# What a trapped electron costs at IGBT turn-off

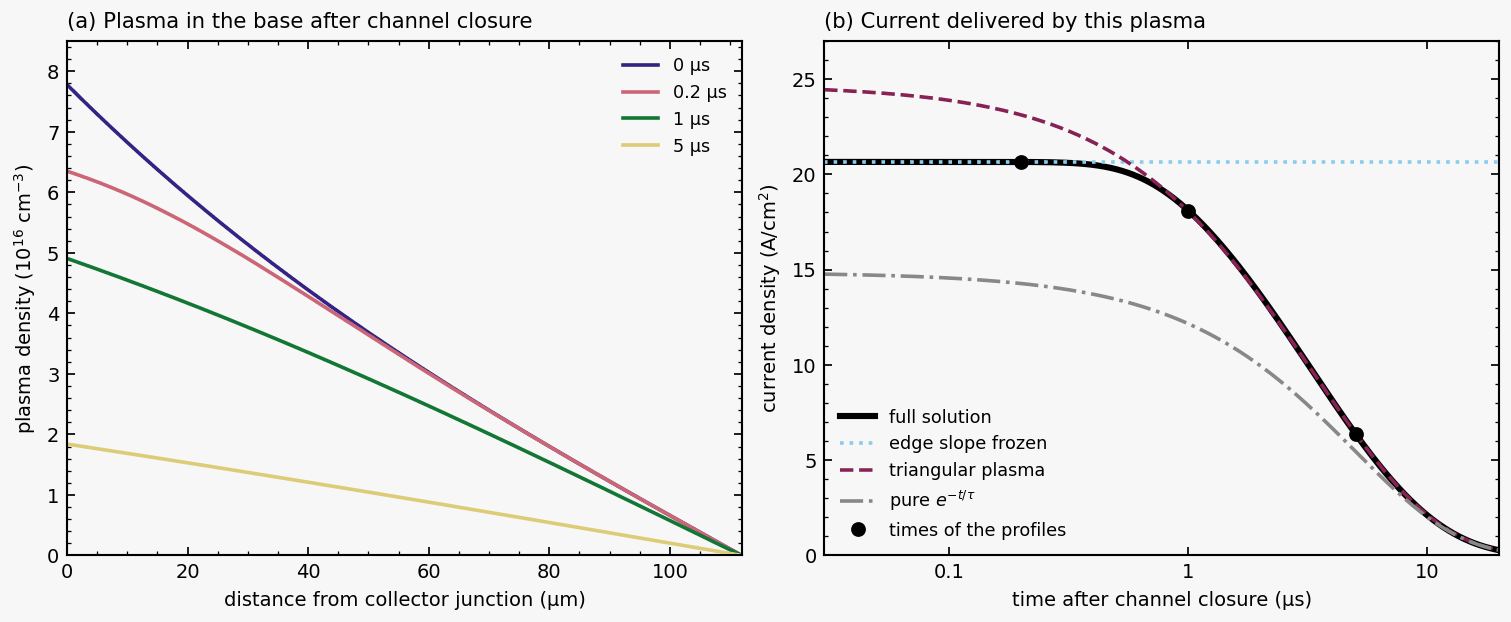

When the channel of an insulated-gate bipolar transistor closes, the current doesn't stop. Its tail flows with the full supply voltage across the device, here 600 V, so every microcoulomb it carries costs 0.6 mJ. To see where that charge comes from, follow one electron left in the base.

The curves come from a one-dimensional model of a 1200 V class silicon device. Its plasma was steady before closure, which suits voltage rises of about 10 µs, and the depletion edge stays fixed at the right end of panel (a). Hard switching, with its faster voltage rise, would start from a different profile.

Our electron can't leave through that right edge, because the depletion field pushes it back. Holes are swept out there, at a rate set by the slope of the density at the edge. Compare the blue and salmon profiles: the collector side has already sagged, but towards the right edge the two curves merge. The edge slope is unchanged, and the first black marker in panel (b) still lies on the dotted line.

While the electron waits, neutrality demands a hole to accompany it. Each time one is swept out, the collector injects another. How many holes does one electron let through?

Take the yellow profile, nearly a triangle, about $1.8\times10^{16}$ cm⁻³ high and 112 µm wide. Its stored charge is

$$Q=\tfrac12\,(1.8\times10^{16}\ \text{cm}^{-3})(0.0112\ \text{cm})\,e\approx16\ \mu\text{C/cm}^2,$$

with $e$ the elementary charge. Divide by the current at the last black marker. The result is about 2.5 µs: the time in which the flow carries out as much hole charge as the plasma holds. The recombination lifetime is $\tau=5$ µs, so an electron that survives that long lets about two holes pass.

Some electrons go sooner, into the p+ collector. This loss grows as the square of the density at the junction, so it matters most early. That is why the black curve, from 1 µs on, falls more steeply than the grey exponential and later joins it. A lifetime fitted to the start of this fall would come out too short.

About a fifth of the stored electrons end in the collector, and the average over the whole tail is 1.5 holes per electron. At 600 V, each stored electron therefore costs about 900 eV. For the whole plasma this adds up to 56 mJ/cm² per turn-off, or 56 W/cm² at 1 kHz, on top of the loss during the voltage rise.

A stronger gate drive can't shorten the electron's stay. A shorter lifetime can, and it also leaves fewer electrons to wait. The price is paid while the device conducts: the same plasma carries the on-state current, and thinning it raises the resistive voltage across the base.